\section{One pseudostate with the full multipole polarisability of hydrogen}

\subsection*{Premises and conventions}

A positron or an electron, of charge $q=+1$ or $q=-1$, is at position $\mathbf R$ relative to the nucleus of a hydrogen atom whose electron is at $\mathbf r$. The nucleus is infinitely heavy and the motion is nonrelativistic. Atomic units are used, with lengths in bohr and energies in hartree. The projectile is treated as distinguishable from the atomic electron, and the collision wave function contains no exchange or positronium term. The atomic Hamiltonian and its ground state are
\begin{equation}
H_0=-\tfrac12\nabla_r^2-\frac1r,\qquad \psi_0=\frac{e^{-r}}{\sqrt\pi},\qquad E_0=-\tfrac12 ,
\end{equation}
and the reduced radial function of $\psi_0$ is $u_0=2re^{-r}$. The interaction with the projectile is
\begin{equation}
V=\frac qR-\frac{q}{|\mathbf R-\mathbf r|}
=\frac qR-q\sum_{\lambda=0}^\infty\frac{r_<^{\lambda}}{r_>^{\lambda+1}}P_\lambda(\cos\gamma),
\label{ps:V}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $R$, and $\gamma$ is the angle between the two vectors. For $r<R$ and a polar axis along $\mathbf R$, the monopole cancels and $V$ is the sum over $l\ge1$ of $-qQ_l/R^{l+1}$, with $Q_l=r^lP_l(\cos\theta)$.

Let $|\nu\rangle$ be the excited eigenstates of $H_0$ and $\omega_\nu=E_\nu-E_0$ their excitation energies. Sums over $\nu$ include the integral over the continuum. We define
\begin{equation}
\alpha_l=2\sum_\nu\frac{|\langle\nu|Q_l|\psi_0\rangle|^2}{\omega_\nu},\qquad
\beta_l=\sum_\nu\frac{|\langle\nu|Q_l|\psi_0\rangle|^2}{\omega_\nu^2}.
\label{ps:sums}
\end{equation}
Here $\alpha_l$ is the static $2^l$-pole polarisability: the perturbation $-qQ_l/R^{l+1}$ shifts the ground level in second order by $-\alpha_l/(2R^{2l+2})$. The radial integrals below follow from
\begin{equation}
\int_0^\infty r^je^{-2r}\,dr=\frac{j!}{2^{j+1}},\qquad
\langle r^j\rangle\equiv\langle\psi_0|r^j|\psi_0\rangle=\frac{(j+2)!}{2^{j+1}}.
\label{ps:mom}
\end{equation}

\subsection*{Problem 1. Matrix elements of an arbitrary target function}

For a fixed $l\ge1$, let $u(r)$ be a real normalised function equal to $r^{l+1}$ times a polynomial times a decaying exponential. With real spherical harmonics $Y_{lm}$, form the $2l+1$ functions $\phi_{lm}=u(r)Y_{lm}(\hat{\mathbf r})/r$. They need not be eigenfunctions of $H_0$; if they are not, they are said to form a pseudostate. Find the matrices of $H_0$ and $V$ in the space spanned by $\psi_0$ and the $\phi_{lm}$, and the behaviour of $V$ at large $R$.

\paragraph{Solution.}
Since $H_0$ commutes with rotations, it is diagonal in this basis. All the $\phi_{lm}$ have the energy
\begin{equation}
\varepsilon=\int_0^\infty\left[\tfrac12u'^2+\frac{l(l+1)}{2r^2}u^2-\frac{u^2}{r}\right]dr ,
\label{ps:eps}
\end{equation}
and the excitation energy $\Delta=\varepsilon-E_0$. The lowest level of angular momentum $l$ has principal quantum number $l+1$, so the variational principle gives $\Delta\ge\frac12-\frac12(l+1)^{-2}\ge\frac38$.

Put $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$. The addition theorem reads $P_l(\cos\gamma)=\sum_mC_{lm}(\hat{\mathbf r})C_{lm}(\hat{\mathbf R})$, and at $\gamma=0$ it gives $\sum_mC_{lm}^2=1$. The angular integration selects $\lambda=l$ in Eq.~\eqref{ps:V}:
\begin{equation}
V_m\equiv\langle\phi_{lm}|V|\psi_0\rangle=-q\,v(R)\,C_{lm}(\hat{\mathbf R}),\qquad
v(R)=\frac1{\sqrt{2l+1}}\int_0^\infty u\,u_0\,\frac{r_<^l}{r_>^{l+1}}\,dr .
\end{equation}
Extending the integral over $r<R$ to infinity and subtracting what has been added gives
\begin{equation}
v(R)=\frac{d}{R^{l+1}}-\frac1{\sqrt{2l+1}}\int_R^\infty u\,u_0\left(\frac{r^l}{R^{l+1}}-\frac{R^l}{r^{l+1}}\right)dr ,
\label{ps:v}
\end{equation}
with the transition moment
\begin{equation}
d=\langle\phi_{l0}|Q_l|\psi_0\rangle=\frac1{\sqrt{2l+1}}\int_0^\infty u\,r^l\,u_0\,dr .
\label{ps:d}
\end{equation}
The last term of Eq.~\eqref{ps:v} decays exponentially, and so does the static potential $U=\langle\psi_0|V|\psi_0\rangle=q(1+1/R)e^{-2R}$. In $W_{mm'}=\langle\phi_{lm}|V|\phi_{lm'}\rangle$ parity removes the odd multipoles, and the monopole cancels $q/R$ up to an exponentially small term. Hence $W_{mm'}=O(R^{-3})$.

\subsection*{Problem 2. The long-range potential of a closed channel}

Take the close-coupling function
\begin{equation}
\Psi=F(\mathbf R)\,\psi_0(\mathbf r)+\sum_mG_m(\mathbf R)\,\phi_{lm}(\mathbf r)
\end{equation}
at total energy $E_0+k^2/2$, with $k$ fixed and $k^2/2<\Delta$. Eliminate the $G_m$ at large $R$ and find the two leading terms of the interaction in the elastic channel.

\paragraph{Solution.}
Write $T=-\frac12\nabla^2-\frac12k^2$, where $\nabla$ acts on $\mathbf R$. Projecting the Schr\"odinger equation on $\psi_0$ and on each $\phi_{lm}$ gives
\begin{equation}
(T+U)F+\sum_mV_mG_m=0,
\label{ps:cc1}
\end{equation}
\begin{equation}
(T+\Delta)G_m+\sum_{m'}W_{mm'}G_{m'}+V_mF=0 .
\label{ps:cc2}
\end{equation}
The solutions of $(T+\Delta)G=0$ vary as $e^{\pm\kappa R}$ times inverse powers of $R$, with $\kappa^2=2\Delta-k^2>0$. The growing ones are excluded by the boundary condition, and the decaying ones do not enter an asymptotic expansion in $1/R$. In that expansion we count orders relative to the amplitude of $F$; derivatives of a wave of fixed $k$ are at most of the same order as the wave.

At large $R$ the coupling is $V_m=-qd\,C_{lm}/R^{l+1}$, a solution of Laplace's equation. Therefore
\begin{equation}
T(V_mF)=V_m\,TF-\nabla V_m\cdot\nabla F .
\end{equation}
The leading solution of Eq.~\eqref{ps:cc2} is $G_m=-V_mF/\Delta$, and Eq.~\eqref{ps:cc1} then makes $TF$ of order $R^{-2l-2}$. One iteration gives
\begin{equation}
G_m=-\frac{V_mF}{\Delta}-\frac{\nabla V_m\cdot\nabla F}{\Delta^2}+O(R^{-l-3}).
\label{ps:G}
\end{equation}
To verify the order of the remainder, insert the two terms in Eq.~\eqref{ps:cc2}. What is left is $\Delta^{-2}\sum_{ij}(\partial_i\partial_jV_m)(\partial_i\partial_jF)$, of order $R^{-l-3}$, together with terms in $W_{mm'}$ and $TF$ that are of order $R^{-l-4}$ or smaller.

Because $q^2=1$ and $\sum_mC_{lm}^2=1$,
\begin{equation}
\sum_mV_m^2=\frac{d^2}{R^{2l+2}},\qquad
\sum_mV_m\nabla V_m=-\frac{(l+1)d^2}{R^{2l+3}}\,\hat{\mathbf R},
\end{equation}
where the second relation is half the gradient of the first. Inserting Eq.~\eqref{ps:G} in Eq.~\eqref{ps:cc1} now gives
\begin{equation}
\left[T-\frac{\bar\alpha}{2R^{2l+2}}+\frac{(l+1)\bar\beta}{R^{2l+3}}\frac{\partial}{\partial R}\right]F=O(R^{-2l-4}),
\label{ps:eff}
\end{equation}
with
\begin{equation}
\bar\alpha=\frac{2d^2}{\Delta},\qquad \bar\beta=\frac{d^2}{\Delta^2}.
\label{ps:bar}
\end{equation}
The closed channel thus produces an attractive polarisation potential and a velocity-dependent correction. Both coefficients are independent of $k$ and of the sign of $q$. If $\phi_{l0}$ is an eigenstate of $H_0$, then $\bar\alpha$ and $\bar\beta$ are its terms in the sums \eqref{ps:sums}.

\subsection*{Problem 3. The complete sums in closed form}

Let $K=H_0-E_0$. Find the square-integrable solution of angular momentum $l$ of the Dalgarno--Lewis equation
\begin{equation}
K\chi_l=Q_l\psi_0 ,
\label{ps:DL}
\end{equation}
and use it to evaluate $\alpha_l$ and $\beta_l$.

\paragraph{Solution.}
On functions of angular momentum $l\ge1$ the operator $K$ is bounded below by $\frac38$, so the solution is unique. Projecting Eq.~\eqref{ps:DL} on $|\nu\rangle$ gives $\langle\nu|\chi_l\rangle=\langle\nu|Q_l|\psi_0\rangle/\omega_\nu$. By completeness,
\begin{equation}
\alpha_l=2\langle\chi_l|Q_l|\psi_0\rangle=2\langle\chi_l|K|\chi_l\rangle,\qquad
\beta_l=\langle\chi_l|\chi_l\rangle .
\label{ps:ab}
\end{equation}
Put $\chi_l=f_l(r)P_l(\cos\theta)\psi_0$. Since $d\psi_0/dr=-\psi_0$ and $K\psi_0=0$, Eq.~\eqref{ps:DL} becomes
\begin{equation}
-\tfrac12\left[f_l''+\frac2rf_l'-\frac{l(l+1)}{r^2}f_l\right]+f_l'=r^l .
\end{equation}
The operator on the left turns $r^l$ into $l\,r^{l-1}$, and $r^{l+1}$ into $(l+1)(r^l-r^{l-1})$. The terms in $r^{l-1}$ cancel in the combination
\begin{equation}
f_l=\frac{r^l}{l}+\frac{r^{l+1}}{l+1},
\label{ps:f}
\end{equation}
which is therefore the solution. The angular average of $P_l^2$ is $1/(2l+1)$. With Eq.~\eqref{ps:mom},
\begin{equation}
\alpha_l=\frac{2}{2l+1}\left[\frac{\langle r^{2l}\rangle}{l}+\frac{\langle r^{2l+1}\rangle}{l+1}\right]
=\frac{(2l+1)!\,(l+2)}{4^l\,l},
\label{ps:alpha}
\end{equation}
and
\begin{equation}
\begin{split}
\beta_l&=\frac1{2l+1}\left[\frac{\langle r^{2l}\rangle}{l^2}+\frac{2\langle r^{2l+1}\rangle}{l(l+1)}+\frac{\langle r^{2l+2}\rangle}{(l+1)^2}\right]\\
&=\frac{(2l)!\,(2l^4+11l^3+18l^2+10l+2)}{2^{2l+1}\,l^2(l+1)} .
\end{split}
\label{ps:beta}
\end{equation}

\subsection*{Problem 4. The function that carries the whole polarisability}

Show that $\bar\alpha\le\alpha_l$ for every admissible $u$. Find the function for which equality holds, and its values of $\Delta$, $d$ and $\bar\beta$.

\paragraph{Solution.}
Since $K$ is positive on functions of angular momentum $l$, the form $\langle\cdot|K|\cdot\rangle$ is an inner product on them. By Eq.~\eqref{ps:DL} the transition moment is such a product, $d=\langle\phi_{l0}|K|\chi_l\rangle$. The Cauchy--Schwarz inequality and Eq.~\eqref{ps:ab} give
\begin{equation}
d^2\le\langle\phi_{l0}|K|\phi_{l0}\rangle\langle\chi_l|K|\chi_l\rangle=\tfrac12\Delta\,\alpha_l ,
\end{equation}
that is, $\bar\alpha\le\alpha_l$. Equality holds if and only if $\phi_{l0}$ is proportional to $\chi_l$. Up to a sign, the normalised function is $\phi_{l0}=\chi_l/\sqrt{\beta_l}$, with the radial part
\begin{equation}
\bar u_l(r)=\frac{2r\,f_l(r)\,e^{-r}}{\sqrt{(2l+1)\beta_l}} .
\label{ps:u}
\end{equation}
This has the form assumed in Problem 1. Its excitation energy and transition moment follow from Eq.~\eqref{ps:ab}:
\begin{equation}
\Delta_l=\frac{\alpha_l}{2\beta_l},\qquad d_l=\frac{\alpha_l}{2\sqrt{\beta_l}} .
\label{ps:Dd}
\end{equation}
Substitution in Eq.~\eqref{ps:bar} yields
\begin{equation}
\bar\alpha=\alpha_l,\qquad\bar\beta=\beta_l .
\label{ps:result}
\end{equation}
One radial function therefore gives both coefficients in Eq.~\eqref{ps:eff} the values of the complete sums \eqref{ps:sums}, continuum included.

The function is not an eigenfunction of $H_0$, because $K\chi_l=Q_l\psi_0$ is not a multiple of $\chi_l$. Its excitation energy is a weighted mean over the spectrum,
\begin{equation}
\Delta_l=\sum_\nu w_\nu\,\omega_\nu,\qquad
w_\nu=\frac{|\langle\nu|Q_l|\psi_0\rangle|^2}{\beta_l\,\omega_\nu^2},\qquad\sum_\nu w_\nu=1 .
\label{ps:mean}
\end{equation}

\subsection*{Problem 5. The dipole pseudostate}

Write down the pseudostate for $l=1$. Confirm its energy and polarisability by direct integration, and locate its threshold among the levels of the atom.

\paragraph{Solution.}
Equations \eqref{ps:alpha} and \eqref{ps:beta} give $\alpha_1=9/2$ and $\beta_1=43/8$. By Eq.~\eqref{ps:f} the $m=0$ function is proportional to $(r+r^2/2)e^{-r}\cos\theta$, and its normalised radial part is
\begin{equation}
\bar u_1=\sqrt{\frac{32}{129}}\left(r^2+\frac{r^3}{2}\right)e^{-r}.
\end{equation}
In Eq.~\eqref{ps:eps} the kinetic energy, including the centrifugal term, is $27/86$, and the potential energy is $-17/43$. Together with Eq.~\eqref{ps:d} this gives
\begin{equation}
\varepsilon_1=-\frac7{86},\qquad\Delta_1=\frac{18}{43},\qquad d_1^2=\frac{81}{86},\qquad
\frac{2d_1^2}{\Delta_1}=\frac92 ,
\end{equation}
in agreement with Eqs.~\eqref{ps:Dd} and \eqref{ps:result}. Close coupling of $1s$ with this $p$ function produces the potential $-9/(4R^4)$.

The threshold $\Delta_1$ corresponds to 11.39~eV. It lies between the excitation energies $\frac38$ and $\frac49$ of the levels $n=2$ and $n=3$, so it coincides with no level of the atom. The pseudostate channel is closed at all energies below the first excitation threshold, and Eq.~\eqref{ps:eff} applies throughout that range.

\subsection*{Problem 6. The share of the true bound states}

Find the contribution $\alpha_l^{(n)}$ of the bound level with quantum numbers $n$ and $l$ to $\alpha_l$. What fraction of $\alpha_1$ comes from $2p$, and what fraction from all the $np$ states?

\paragraph{Solution.}
With $x=2r/n$, the normalised reduced radial functions are
\begin{equation}
u_{nl}=\frac{2}{n^2}\sqrt{\frac{(n-l-1)!}{(n+l)!}}\;r\,x^le^{-x/2}L_{n-l-1}^{2l+1}(x),
\end{equation}
where the Laguerre polynomials obey $L_p^a(0)=(p+a)!/(p!\,a!)$. Their Laplace transform is
\begin{equation}
\int_0^\infty x^ae^{-sx}L_p^a(x)\,dx=\frac{(p+a)!}{p!}\,\frac{(s-1)^p}{s^{p+a+1}} .
\end{equation}
The integral $I_{nl}=\int_0^\infty u_{nl}\,r^lu_0\,dr$ has $a=2l+1$, $p=n-l-1$ and $s=(n+1)/2$, and it contains one more power of $x$. That power is supplied by $-\partial/\partial s$, which multiplies the transform by
\begin{equation}
\frac{(p+a+1)(s-1)-ps}{s(s-1)}=\frac{l\,n}{s(s-1)} .
\end{equation}
Collecting the factors,
\begin{equation}
I_{nl}=l\,2^{l+3}n^{l+2}\sqrt{\frac{(n+l)!}{(n-l-1)!}}\;\frac{(n-1)^{n-l-2}}{(n+1)^{n+l+2}} .
\end{equation}
The squared moment is $I_{nl}^2/(2l+1)$ and the excitation energy is $\frac12(1-n^{-2})$. Equation~\eqref{ps:bar} then gives
\begin{equation}
\alpha_l^{(n)}=\frac{B_l}{n^3}\left(\frac{n-1}{n+1}\right)^{2n}
\frac{\prod_{j=1}^l(1-j^2/n^2)}{(1-n^{-2})^{2l+5}},\qquad
B_l=\frac{l^2\,2^{2l+8}}{2l+1}.
\label{ps:an}
\end{equation}

To sum the series we need a bound on its tail. The factor raised to the power $2n$ equals $\exp[-4n\,\mathrm{artanh}(1/n)]$, which is less than $e^{-4}$. The product is less than one, and $\sum_{n>M}n^{-3}<1/(2M^2)$. Hence
\begin{equation}
\sum_{n>M}\alpha_l^{(n)}<\frac{B_l\,e^{-4}}{2M^2(1-M^{-2})^{2l+5}} .
\label{ps:tail}
\end{equation}

For $2p$, Eq.~\eqref{ps:an} gives $\alpha_1^{(2)}=2^{19}/3^{11}=2.96$, which is 66 per cent of $\alpha_1$. The $np$ states up to $M=200$ give 3.66, and the bound \eqref{ps:tail} on the remainder is 0.00008. All the bound states together thus supply 81 per cent, and the other 19 per cent belongs to the continuum.

No superposition of bound states can exceed their summed share. For a normalised superposition with real coefficients $c_n$ of states with moments $d^{(n)}$ and excitation energies $\omega_n$, the Cauchy--Schwarz inequality gives
\begin{equation}
d^2=\Bigl(\sum_nc_nd^{(n)}\Bigr)^2\le\sum_nc_n^2\omega_n\sum_{n'}\frac{(d^{(n')})^2}{\omega_{n'}}
=\frac\Delta2\sum_n\alpha_l^{(n)} .
\label{ps:cap}
\end{equation}

\subsection*{Problem 7. The quadrupole pseudostate}

Construct the single $d$ function that carries the quadrupole polarisability $\alpha_2=15$ of hydrogen. Find its energy and the elastic equation that it produces, and compare it with the true $nd$ states.

\paragraph{Solution.}
For $l=2$, Eq.~\eqref{ps:f} gives $f_2=r^2/2+r^3/3$, and Eqs.~\eqref{ps:alpha} and \eqref{ps:beta} give
\begin{equation}
\alpha_2=\frac{5!\cdot4}{4^2\cdot2}=15,\qquad\beta_2=\frac{107}{8}.
\end{equation}
The $m=0$ function is proportional to $(r^2/2+r^3/3)e^{-r}P_2(\cos\theta)$. By Eq.~\eqref{ps:u}, the five components share the radial function
\begin{equation}
\bar u_2=\sqrt{\frac{32}{535}}\left(\frac{r^3}{2}+\frac{r^4}{3}\right)e^{-r}.
\end{equation}
Direct integration in Eq.~\eqref{ps:eps} gives the kinetic energy $71/214$ and the potential energy $-29/107$. With Eq.~\eqref{ps:d},
\begin{equation}
\varepsilon_2=+\frac{13}{214},\qquad\Delta_2=\frac{60}{107},\qquad
d_2^2=\frac{450}{107},\qquad\frac{2d_2^2}{\Delta_2}=15 ,
\end{equation}
again in agreement with Eq.~\eqref{ps:Dd}. For $k^2/2<\Delta_2$, close coupling of $1s$ with this pseudostate gives
\begin{equation}
\left[T-\frac{15}{2R^6}+\frac{3\beta_2}{R^7}\frac{\partial}{\partial R}\right]F=O(R^{-8}).
\end{equation}
Both powers in $\bar u_2$ are needed. The normalised function proportional to $r^3e^{-r}$ has $d^2=9/2$ and $\Delta=2/3$, so that $\bar\alpha=27/2$, below $15$ as Problem 4 requires.

The energy $\varepsilon_2$ is positive, although the function is square-integrable. The threshold is at 15.26~eV, above the ionisation energy of 13.61~eV, so this channel is closed at every energy below ionisation. Each bound state has $\omega_\nu<\frac12$, and the mean \eqref{ps:mean} can exceed $\frac12$ only through weight in the continuum.

Equation~\eqref{ps:an} shows how much of the polarisability lies there. The $3d$ state gives $\alpha_2^{(3)}=3^{11}/2^{16}=2.70$, or 18 per cent of $\alpha_2$. The $nd$ states up to $M=200$ give 5.34, and the bound on the remainder is 0.0008. By Eq.~\eqref{ps:cap}, a function built from bound $d$ states recovers at most about 36 per cent of $\alpha_2$. The continuum supplies 64 per cent, a larger share than in the dipole case.

\subsection*{Problem 8. The quadrupole potential at finite distance}

(a) Find the coupling between $1s$ and the quadrupole pseudostate for all $R$, and the second-order energy that it gives for a projectile held at rest. At what distance does this energy reach a fraction 0.99 of its asymptotic form? (b) Add the dipole pseudostate and find the lowest energy at fixed large $R$ through order $R^{-6}$.

\paragraph{Solution.}
(a) Write $v=d_2\,\sigma(R)/R^3$. The product $\bar u_2u_0$ is proportional to $(r^4/2+r^5/3)e^{-2r}$, and the integral of this expression times $r^2$ over all $r$ is $75/8$. Equation~\eqref{ps:v} becomes
\begin{equation}
\sigma(R)=1-\frac8{75}\int_R^\infty\left(\frac{r^4}{2}+\frac{r^5}{3}\right)\left(r^2-\frac{R^5}{r^3}\right)e^{-2r}\,dr .
\end{equation}
On integrating by parts the terms in $R^7$ cancel, leaving
\begin{equation}
\sigma(R)=1-e^{-2R}\left(1+2R+2R^2+\frac43R^3+\frac23R^4+\frac{11}{45}R^5+\frac2{45}R^6\right).
\end{equation}
The second-order energy at fixed $\mathbf R$ is
\begin{equation}
E^{(2)}(R)=-\sum_m\frac{V_m^2}{\Delta_2}=-\frac{15}{2R^6}\,\sigma(R)^2 .
\end{equation}
We have $\sigma(0)=0$ and
\begin{equation}
\frac{d\sigma}{dR}=\frac{R^4}{45}\,(5+10R+4R^2)\,e^{-2R}>0\qquad(R>0),
\end{equation}
so $\sigma$ rises monotonically from $0$ to $1$. Near the nucleus $\sigma\simeq R^5/45$, and $E^{(2)}$ vanishes as $R^4$. The factor $\sigma^2$ is 0.0309 at $R=2$, 0.571 at $R=4$ and 0.937 at $R=6$. It reaches 0.99 at $R=7.51$ bohr.

The attraction $-E^{(2)}$, plotted on a logarithmic scale for a projectile at rest, passes through a maximum of about 0.0036 hartree near $R=2$, whereas its asymptotic form $15/(2R^6)$ keeps growing towards the nucleus. The ratio of the two curves is $\sigma^2$, and beyond the vertical line at $R=7.51$ bohr they differ by less than 1 per cent.

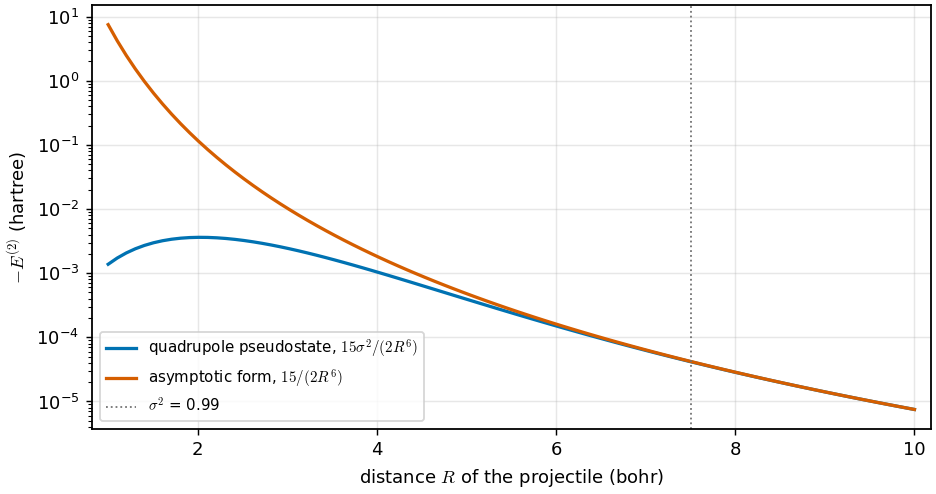

(b) Take the polar axis along $\mathbf R$. Then $V$ conserves $m$, and $\psi_0$ couples to the $m=0$ components of the two pseudostates. These three functions have different angular momenta, so $K$ is diagonal among them, with entries $0$, $\Delta_1$ and $\Delta_2$. The $s$--$p$ and $p$--$d$ elements of $V$ are of order $R^{-2}$. The $s$--$d$, $p$--$p$ and $d$--$d$ elements are of order $R^{-3}$, and $U$ is exponentially small.

In second order the two pseudostates contribute additively. The third-order chains $s$--$p$--$p$--$s$ and $s$--$p$--$d$--$s$ are of order $R^{-7}$, and $s$--$d$--$d$--$s$ is of order $R^{-9}$. Higher orders contain at least four elements of $V$ and are $O(R^{-8})$. The lowest eigenvalue is therefore
\begin{equation}
E(R)=E_0-\frac{d_1^2}{\Delta_1R^4}-\frac{d_2^2}{\Delta_2R^6}+O(R^{-7})
=-\frac12-\frac{9}{4R^4}-\frac{15}{2R^6}+O(R^{-7})
\end{equation}
for either sign of $q$. The same argument with the true $2p$ and $3d$ states gives the coefficients 1.48 and 1.35 in place of $9/4$ and $15/2$. With the two pseudostates, a basis of the same size gives the full values $\alpha_1/2$ and $\alpha_2/2$.